# Debye length and charge relaxation in ion-free water

## Statement

Ion-free water here means water whose only ions are H⁺ and OH⁻ from its own ionisation. Let $n_w$ be the number density of H⁺ in the neutral bulk, which equals that of OH⁻. Let $D_{\rm H}$ and $D_{\rm OH}$ be the two diffusivities, $\varepsilon=\varepsilon_r\varepsilon_0$ the permittivity of the liquid, $\kappa$ its conductivity and $T$ its temperature. The Debye length and the charge relaxation time are

$$
\lambda_0=\sqrt{\frac{\varepsilon k_BT}{2n_we^2}},\qquad
\tau_0=\frac{\varepsilon}{\kappa_0}=\frac{2\lambda_0^2}{D_{\rm H}+D_{\rm OH}} .
$$

The subscript 0 marks the salt-free liquid. If dissolved NaCl adds $n_s$ ions of Na⁺ and $n_s$ ions of Cl⁻ per volume, the results become

$$
\lambda_D=\sqrt{\frac{\varepsilon k_BT}{2(n_w+n_s)e^2}},\qquad
\tau=\frac{\varepsilon}{\kappa}=\frac{\lambda_D^2}{\bar D},
$$

with the salt-weighted diffusivity

$$
\bar D=(1-s)D_w+sD_s,\qquad s=\frac{n_s}{n_w+n_s},
$$

$$
D_w=\frac{D_{\rm H}+D_{\rm OH}}{2},\qquad D_s=\frac{D_{\rm Na}+D_{\rm Cl}}{2}.
$$

The length $\lambda_D$ sets the decay of the equilibrium potential away from a charged wall. The time $\tau$ sets the decay of a uniform electric field in the neutral bulk, and of a weak charge disturbance in the limit of long wavelength.

## Conventions and premises

SI units are used, and $e>0$ is the elementary charge. The index $i$ runs over H⁺, OH⁻, Na⁺ and Cl⁻, with charge numbers $z_i=+1,-1,+1,-1$. The local density of ion $i$ is $n_i$, and its value in the neutral bulk is $n_i^0$. The electric field is $\mathbf E=-\nabla\phi$, and $\phi=0$ in the bulk.

1. The liquid is a resting continuum with constant $\varepsilon$ and $T$. Its polarisation follows the field without delay.
2. The ions form an ideal dilute solution. In equilibrium they obey the Boltzmann distribution in the mean potential $\phi$.
3. The flux of each ion is the sum of a diffusive part, proportional to its own density gradient, and a drift part, proportional to the electric force on it.
4. Water ionises by $\mathrm{H_2O}\rightleftharpoons\mathrm{H^+}+\mathrm{OH^-}$. At equilibrium $n_{\rm H}n_{\rm OH}=P$, where $P$ depends on temperature alone.
5. NaCl is fully dissociated, its ions do not react, and no further ions are present.

## Proof 1: composition of the neutral bulk

The bulk carries no net charge, so

$$
n_{\rm H}^0+n_{\rm Na}^0=n_{\rm OH}^0+n_{\rm Cl}^0 .
$$

Dissolved NaCl supplies its two ions in equal numbers, $n_{\rm Na}^0=n_{\rm Cl}^0=n_s$. These terms cancel and leave $n_{\rm H}^0=n_{\rm OH}^0$. Premise 4 then gives

$$
n_{\rm H}^0=n_{\rm OH}^0=\sqrt P=n_w .
$$

Within these premises the salt leaves the densities of H⁺ and OH⁻ unchanged. It adds carriers to those of the water.

Let $w$ be the mass of NaCl per mass of solution, $\rho_m$ the mass density of the solution, and $m_{\rm Na}+m_{\rm Cl}$ the mass of one formula unit. A unit volume contains the salt mass $w\rho_m$, hence

$$
n_s=\frac{w\rho_m}{m_{\rm Na}+m_{\rm Cl}} .
$$

## Proof 2: the Debye length

By premise 2 the equilibrium densities near a charged wall are

$$
n_i=n_i^0\,e^{-z_i\psi},\qquad \psi=\frac{e\phi}{k_BT}.
$$

They satisfy $n_{\rm H}n_{\rm OH}=n_w^2e^{-\psi}e^{+\psi}=P$ at every point. The ionisation reaction is therefore in equilibrium throughout the screening layer and adds no further condition.

The charge density is

$$
\rho=e\sum_i z_in_i=e(n_w+n_s)\left(e^{-\psi}-e^{\psi}\right)=-2e(n_w+n_s)\sinh\psi .
$$

Gauss's law with constant permittivity reads $\varepsilon\nabla^2\phi=-\rho$. Multiplication by $e/(\varepsilon k_BT)$ gives

$$
\nabla^2\psi=\frac{2(n_w+n_s)e^2}{\varepsilon k_BT}\sinh\psi=\frac{\sinh\psi}{\lambda_D^2}.
$$

This identifies the length $\lambda_D$ of the statement. Its meaning follows from the solution at a plane wall.

### Weak potential

For $|\psi|\ll1$ the expansion $\sinh\psi=\psi+O(\psi^3)$ gives, to first order, $\nabla^2\phi=\phi/\lambda_D^2$. Let the liquid fill $x>0$ next to a plane wall at potential $\phi_0$. The solution that vanishes far from the wall is

$$
\phi(x)=\phi_0e^{-x/\lambda_D}.
$$

The charge density is $\rho=-\varepsilon\phi''=-\varepsilon\phi_0e^{-x/\lambda_D}/\lambda_D^2$. The charge in the liquid per wall area is its integral,

$$
\int_0^\infty\rho\,dx=-\frac{\varepsilon\phi_0}{\lambda_D}.
$$

The layer thus stores the same charge at the potential $\phi_0$ as a plate capacitor of spacing $\lambda_D$ filled with the same permittivity.

### Arbitrary potential

The length also governs the outer part of the layer when $\psi_0=e\phi_0/(k_BT)$ is not small. Multiply $\psi''=\sinh\psi/\lambda_D^2$ by $2\psi'$ and integrate from the bulk, where $\psi=\psi'=0$:

$$
(\psi')^2=\frac{2(\cosh\psi-1)}{\lambda_D^2}=\frac{4}{\lambda_D^2}\sinh^2\frac{\psi}{2}.
$$

Take $\psi_0>0$. The potential must fall to zero, so the negative root applies, $\psi'=-(2/\lambda_D)\sinh(\psi/2)$. With $\sinh(\psi/2)=2\sinh(\psi/4)\cosh(\psi/4)$,

$$
\frac{d}{dx}\tanh\frac{\psi}{4}=\frac{\psi'}{4\cosh^2(\psi/4)}=-\frac{1}{\lambda_D}\tanh\frac{\psi}{4}.
$$

Integration from the wall yields

$$
\tanh\frac{\psi(x)}{4}=\tanh\frac{\psi_0}{4}\;e^{-x/\lambda_D}.
$$

The equation is odd in $\psi$, so the same formula holds for $\psi_0<0$. For $x\gg\lambda_D$ the left side tends to $\psi/4$, and

$$
\psi(x)\simeq4\tanh\frac{\psi_0}{4}\;e^{-x/\lambda_D}.
$$

A strong wall potential changes the prefactor of this tail and leaves its decay length at $\lambda_D$.

## Proof 3: the conductivity

Let $b_i$ be the drift velocity of ion $i$ per unit force. Premise 3 gives the particle flux

$$
\mathbf j_i=-D_i\nabla n_i+b_iz_ie\,n_i\mathbf E .
$$

In equilibrium each flux vanishes by detailed balance. The Boltzmann distribution gives

$$
\nabla n_i=-\frac{z_ie}{k_BT}n_i\nabla\phi=\frac{z_ie}{k_BT}n_i\mathbf E .
$$

Insertion into $\mathbf j_i=0$ yields the Einstein relation $b_i=D_i/(k_BT)$. The flux is therefore

$$
\mathbf j_i=-D_i\nabla n_i+\frac{z_ieD_i}{k_BT}n_i\mathbf E .
$$

Where the densities are uniform, the diffusive part is zero. The electric current density is then

$$
\mathbf J=e\sum_iz_i\mathbf j_i=\kappa\mathbf E,\qquad
\kappa=\frac{e^2}{k_BT}\sum_iz_i^2D_in_i^0 .
$$

Positive and negative ions drift in opposite directions, but $z_i^2=1$ for both, so their contributions to the current add. With the bulk composition of Proof 1,

$$
\kappa=\frac{e^2}{k_BT}\left[n_w(D_{\rm H}+D_{\rm OH})+n_s(D_{\rm Na}+D_{\rm Cl})\right]
=\frac{2e^2}{k_BT}\left(n_wD_w+n_sD_s\right).
$$

## Proof 4: relaxation of a uniform field

Let the liquid fill the gap between two parallel insulated plates that exchange no ions with it. At $t=0$ the plates receive the fixed charges $+\sigma_0$ and $-\sigma_0$ per area, while the ions are still uniformly distributed. The initial field is $E_0=\sigma_0/\varepsilon$, directed along $x$ from the positive to the negative plate.

Charge conservation and Gauss's law are

$$
\frac{\partial\rho}{\partial t}+\frac{\partial J}{\partial x}=0,\qquad
\rho=\varepsilon\frac{\partial E}{\partial x}.
$$

Together they give

$$
\frac{\partial}{\partial x}\left(J+\varepsilon\frac{\partial E}{\partial t}\right)=0 .
$$

The bracket has the same value at all $x$. At the positive plate no ion crosses the surface, so $J=0$. The field there is $\sigma_0/\varepsilon$ and constant in time. The bracket is therefore zero everywhere:

$$
J+\varepsilon\frac{\partial E}{\partial t}=0 .
$$

In the interior, where the ion densities are uniform and the ionisation reaction is balanced, Proof 3 gives $J=\kappa E$. Hence

$$
\frac{dE}{dt}=-\frac{\kappa}{\varepsilon}E,\qquad E(t)=E_0e^{-t/\tau},\qquad \tau=\frac{\varepsilon}{\kappa}.
$$

This step needs no small field. It uses the linear drift law and applies to the part of the gap whose densities are still uniform.

If the ion densities around an interior plane keep their uniform bulk values throughout the decay, the charge that crosses a unit area of this plane is

$$
\int_0^\infty\kappa E_0e^{-t/\tau}dt=\varepsilon E_0=\sigma_0 .
$$

In this case the ions carry to each plate the amount of charge that screens it.

## Proof 5: relaxation of a weak charge disturbance

Let $n_i=n_i^0+\delta n_i$ with small $\delta n_i$, and let the field be that of the disturbance alone. The ionisation reaction adds H⁺ and OH⁻ at a common net rate $g$ per volume. Define $\nu_i=1$ for these two ions and $\nu_i=0$ for Na⁺ and Cl⁻. Conservation of each ion reads

$$
\frac{\partial n_i}{\partial t}=-\nabla\cdot\mathbf j_i+\nu_ig .
$$

Terms of second order in the disturbance are dropped. With $\nabla\cdot\mathbf E=\rho/\varepsilon$ this becomes

$$
\frac{\partial\,\delta n_i}{\partial t}=D_i\nabla^2\delta n_i-\frac{z_ieD_in_i^0}{\varepsilon k_BT}\,\rho+\nu_ig .
$$

Multiply by $z_ie$ and sum over the ions. Since $\sum_iz_i\nu_i=1-1=0$, the reaction drops out of the charge balance:

$$
\frac{\partial\rho}{\partial t}=-\frac{\kappa}{\varepsilon}\rho+\nabla^2\sum_iz_ieD_i\,\delta n_i .
$$

For a disturbance of wave number $k$ the last term is $-k^2\sum_iz_ieD_i\,\delta n_i$. To first order in the disturbance, $g$ is a linear function of $\delta n_{\rm H}$ and $\delta n_{\rm OH}$. The four amplitudes therefore obey a finite linear system with constant coefficients that are continuous in $k$. For fixed initial amplitudes and fixed $t$, its solution is continuous in $k$ as well. The limit $k\to0$, taken after the linearisation, removes the last term and leaves

$$
\frac{d\rho}{dt}=-\frac{\rho}{\tau},\qquad \tau=\frac{\varepsilon}{\kappa}.
$$

The length against which the wavelength counts is visible when all diffusivities have one value $D$. Then $\sum_iz_ieD_i\,\delta n_i=D\rho$ and $\kappa/\varepsilon=D/\lambda_D^2$, so the charge decays at the rate

$$
\frac1{\tau_k}=D\left(\frac1{\lambda_D^2}+k^2\right).
$$

In this case the long-wave result requires $k\lambda_D\ll1$.

## Proof 6: the salt-weighted diffusivity

From Proof 3,

$$
\tau=\frac{\varepsilon}{\kappa}=\frac{\varepsilon k_BT}{2e^2(n_wD_w+n_sD_s)} .
$$

Extend the fraction by $n_w+n_s$:

$$
\tau=\frac{\varepsilon k_BT}{2e^2(n_w+n_s)}\cdot\frac{n_w+n_s}{n_wD_w+n_sD_s}=\frac{\lambda_D^2}{\bar D}.
$$

Here $\bar D=(n_wD_w+n_sD_s)/(n_w+n_s)$, which is $(1-s)D_w+sD_s$. For $n_s=0$ it reduces to $D_w=(D_{\rm H}+D_{\rm OH})/2$, and $\tau_0=2\lambda_0^2/(D_{\rm H}+D_{\rm OH})$ follows. This completes the proof of the statement.

The average is arithmetic and weighted by ion number, because conductivities of carriers in the same field add.

With $r=n_s/n_w$ the effect of the salt takes the form

$$
\frac{\lambda_D}{\lambda_0}=\frac1{\sqrt{1+r}},\qquad
\frac{\tau}{\tau_0}=\frac{1}{1+rD_s/D_w}.
$$

To first order in $r$, the length falls by the fraction $r/2$ and the time by the fraction $rD_s/D_w$. At small $r$ the time is thus the less sensitive of the two when $D_s<D_w/2$. The length counts ions, whereas the time counts each ion in proportion to its diffusivity.

## Numerical illustration: water with 1 ppb NaCl

The model liquid is at 298.15 K and contains a NaCl mass fraction of 10⁻⁹, which is 1 ppb by mass. The atomic masses are 22.99 amu for Na and 35.45 amu for Cl. The liquid has these assumed parameters:

- relative permittivity 78 and mass density 1.0 g/cm³
- H⁺ concentration of the salt-free liquid 10⁻⁴ mol/m³
- diffusivities 9.3 × 10⁻⁹ m²/s for H⁺ and 5.3 × 10⁻⁹ m²/s for OH⁻
- diffusivities 1.3 × 10⁻⁹ m²/s for Na⁺ and 2.0 × 10⁻⁹ m²/s for Cl⁻

**Densities.** Multiplication of the H⁺ concentration by Avogadro's constant gives $n_w$ = 6.02 × 10¹³ cm⁻³. The salt formula of Proof 1 gives $n_s$ = 1.03 × 10¹³ cm⁻³. The ratio is $r$ = 0.171, and the salt's share of the ions is $s$ = 0.146.

**Diffusivities.** The pair means are $D_w$ = 7.30 × 10⁻⁹ m²/s and $D_s$ = 1.65 × 10⁻⁹ m²/s. Weighting them with $1-s$ and $s$ gives $\bar D$ = 6.47 × 10⁻⁹ m²/s.

**Results.** The formulas of the statement yield:

| Quantity | Salt-free | With 1 ppb NaCl |
|---|---|---|
| Debye length (nm) | 959 | 886 |
| Mean diffusivity (m²/s) | 7.30 × 10⁻⁹ | 6.47 × 10⁻⁹ |
| Conductivity (S/m) | 5.48 × 10⁻⁶ | 5.69 × 10⁻⁶ |
| Relaxation time (ms) | 0.126 | 0.121 |

The salt shortens the Debye length by 7.6 percent and the relaxation time by 3.7 percent. The time changes less than the length, because the assumed salt ions have a mean diffusivity of 0.226 times that of the water ions.

The ratios $\lambda_D/\lambda_0$ and $\tau/\tau_0$ are plotted against the NaCl mass fraction, with the temperature at 298.15 K, the H⁺ concentration at 10⁻⁴ mol/m³ and the diffusivities at their values above. The time falls less than the length up to a mass fraction of 6.3 × 10⁻⁸, where the curves cross. With more salt, the time is reduced by the larger factor.

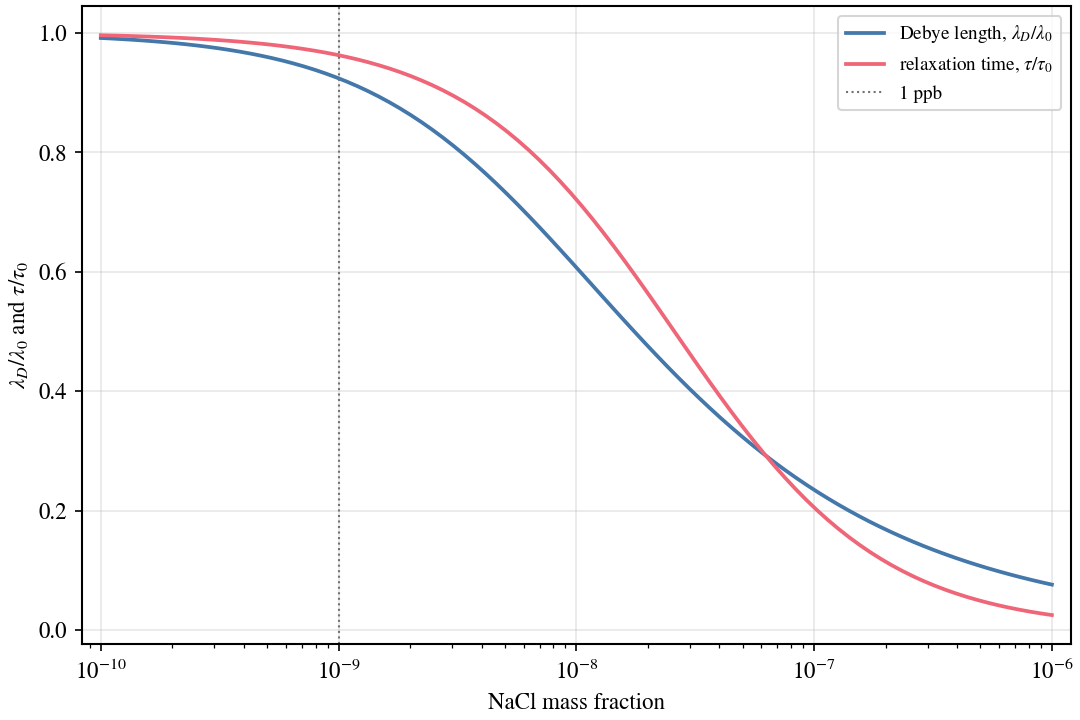

The weighting matters for the time. Combining the salted Debye length with the unweighted water value $D_w$ would give $\lambda_D^2/D_w$ = 0.108 ms. This is too short by the factor $\bar D/D_w$ = 0.887. With the salt-weighted diffusivity, the model liquid has a Debye length of 886 nm and a charge relaxation time of 0.121 ms.